# Painlevé II connection formula: limits and scaling

## The formula

Let $u(x)$ solve

$$u''=xu+2u^3,\qquad u\sim k\,\mathrm{Ai}(x)\quad(x\to+\infty),$$

with Ai the Airy function, and write $s=-x$. For fixed $0<k<1$ and $s\to\infty$, the Ablowitz–Segur theorem states

$$u=d\,s^{-1/4}\sin\left(\tfrac23s^{3/2}-\tfrac34d^2\ln s-\theta\right)+o(s^{-1/4}),$$

$$d^2=-\frac{\ln(1-k^2)}{\pi},\qquad \theta=\tfrac32d^2\ln2+\arg\Gamma\left(1-\tfrac i2d^2\right)-\frac\pi4.$$

Here $d>0$, and $\arg\Gamma$ is continued from zero at $d=0$. For $k=1$, the Hastings–McLeod theorem gives $u\sim\sqrt{s/2}$.

## Limits in position

**Large positive $x$.** The correction $\delta=u-k\,\mathrm{Ai}$ obeys $\delta''-x\delta\simeq2k^3\mathrm{Ai}^3$. Since $(\mathrm{Ai}^3)''\simeq9x\,\mathrm{Ai}^3$, we get $\delta\simeq k^3\mathrm{Ai}^3/(4x)$.

**Large $s$, $k<1$.** The equation $u_{ss}+su=2u^3$ describes an oscillator of amplitude $A=ds^{-1/4}$. Keeping the first harmonic of $u^3$ gives the frequency

$$\omega\simeq\sqrt{s-\tfrac32A^2}\simeq\sqrt s-\frac{3d^2}{4s},$$

whose integral reproduces the logarithmic phase. The premises, slowly varying frequency and $A^2\ll s$, require $s^{3/2}\gg\max(1,d^2)$.

**Large $s$, $k=1$.** Substituting $u=\sqrt{s/2}\,(1+\epsilon)$ into $u_{ss}/u=2u^2-s$ gives $-1/(4s^2)\simeq2s\epsilon$, so $\epsilon\simeq-1/(8s^3)$.

## Limits in $k$

These limits are taken after $s\to\infty$.

**Small $k$.** With Euler's constant $\gamma$, $\arg\Gamma(1-i\eta)=\gamma\eta+O(\eta^3)$. Expanding $\ln(1-k^2)$ then gives

$$d\simeq\frac{k}{\sqrt\pi}\left(1+\frac{k^2}{4}\right),\qquad\theta\simeq-\frac\pi4+\frac{3\ln2+\gamma}{2\pi}k^2.$$

The leading terms recover the oscillation of $k\,\mathrm{Ai}(-s)$.

**$k\to1$.** Now $d$ diverges, and Stirling's series gives

$$\theta\simeq\frac{d^2}{2}\left(1+\ln\frac{16}{d^2}\right)-\frac\pi2+\frac1{6d^2}.$$

## Crossover

For $d^2\gg1$ we treat the action $\oint u_s\,du$ as an adiabatic invariant. At large $s$ it equals $\pi\omega A^2\to\pi d^2$.

At frozen $s$, the potential $(su^2-u^4)/2$ has maxima at $u=\pm\sqrt{s/2}$. The separatrix joining them, $u_s=\pm(s/2-u^2)$, encloses the area $\tfrac{2\sqrt2}{3}s^{3/2}$. An oscillating orbit must fit inside it, which requires

$$s>s_c=\left(\frac{3\pi d^2}{2\sqrt2}\right)^{2/3}.$$

At $s_c$ the orbit reaches the barrier top, which is the $k=1$ asymptote. Extrapolating to $s_c=1$ places the crossover between the two $k$ regimes near $k^2=0.61$.

The full phase $\theta$ is compared with its small-$k$ expansion and its Stirling form in the figure, as a function of $k^2$. The expansion falls below the full result as $k$ grows, while the Stirling form rises above it as $k$ decreases. Near the marked estimate $k^2=0.61$ the two miss by similar amounts, so this is about where one takes over from the other as the better approximation.

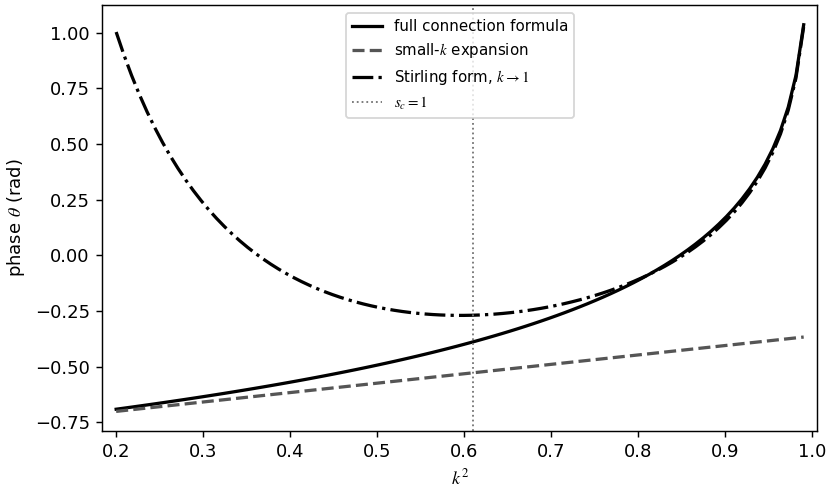

## Facet edge

Model the rounded surface beside a facet as long, non-crossing, otherwise non-interacting steps $X(y)$, with $y$ along the edge and $X$ increasing into the facet. For small slopes each step has energy $\int(\tfrac12\beta X_y^2+fX)\,dy$. Here $\beta$ is the step stiffness, and $f=\beta/R$ is the Gibbs–Thomson force per length for facet radius $R$.

At temperature $T$, the transfer operator $e^{-yH/k_BT}$ describes free fermions with

$$H=-\frac{(k_BT)^2}{2\beta}\partial_X^2+fX.$$

The parameters supply two lengths, $b=k_BT/\beta$ and $R$. Balancing the terms of $H$ fixes the edge width $\ell$ and the length $\xi=k_BT/(f\ell)$ along the edge:

$$\ell=(b^2R/2)^{1/3},\qquad\xi=(2bR^2)^{1/3}.$$

Small slopes, $\ell/\xi=(b/4R)^{1/3}\ll1$, require $b\ll R$.

Set $x=X/\ell$, choosing the origin so that the Fermi level is zero. The occupied states $\mathrm{Ai}(x+t)$, $t>0$, have energies $-f\ell t$ and generate the Airy kernel.

Suppose each step is detected independently with probability $k^2$. By the Tracy–Widom theorem, the probability of no detected step beyond $x$ is

$$F(x)=\exp\left[-\int_x^\infty(z-x)\,u(z)^2\,dz\right];$$

$k=1$ is the Tracy–Widom law of the unitary ensemble. Integrating $(\ln F)''=-u^2$ twice at large $s$ gives $\ln F\sim-s^3/12$ for $k=1$. For $k<1$, the mean $u^2\simeq d^2/(2\sqrt s)$ gives $\ln F\sim-\tfrac23d^2s^{3/2}$.

## Numbers

Take a model island of wiring metal at 600 K, with assumed $\beta=0.5$ eV/nm and assumed $R=1000$ nm. The model gives $b=0.103$ nm, $\ell=1.75$ nm and $\xi=59.1$ nm. The last column uses the adiabatic $s_c$.

| $k^2$ | $d$ | $\theta$ (rad) | $s_c\ell$ (nm) |
|---|---|---|---|
| 0.99 | 1.21 | 1.04 | 5.03 |
| 0.9999 | 1.71 | 2.44 | 7.99 |
| 0.999999 | 2.10 | 3.51 | 10.5 |

Squaring the missed fraction $1-k^2$ doubles $d^2$ and multiplies the crossover distance by $2^{2/3}$.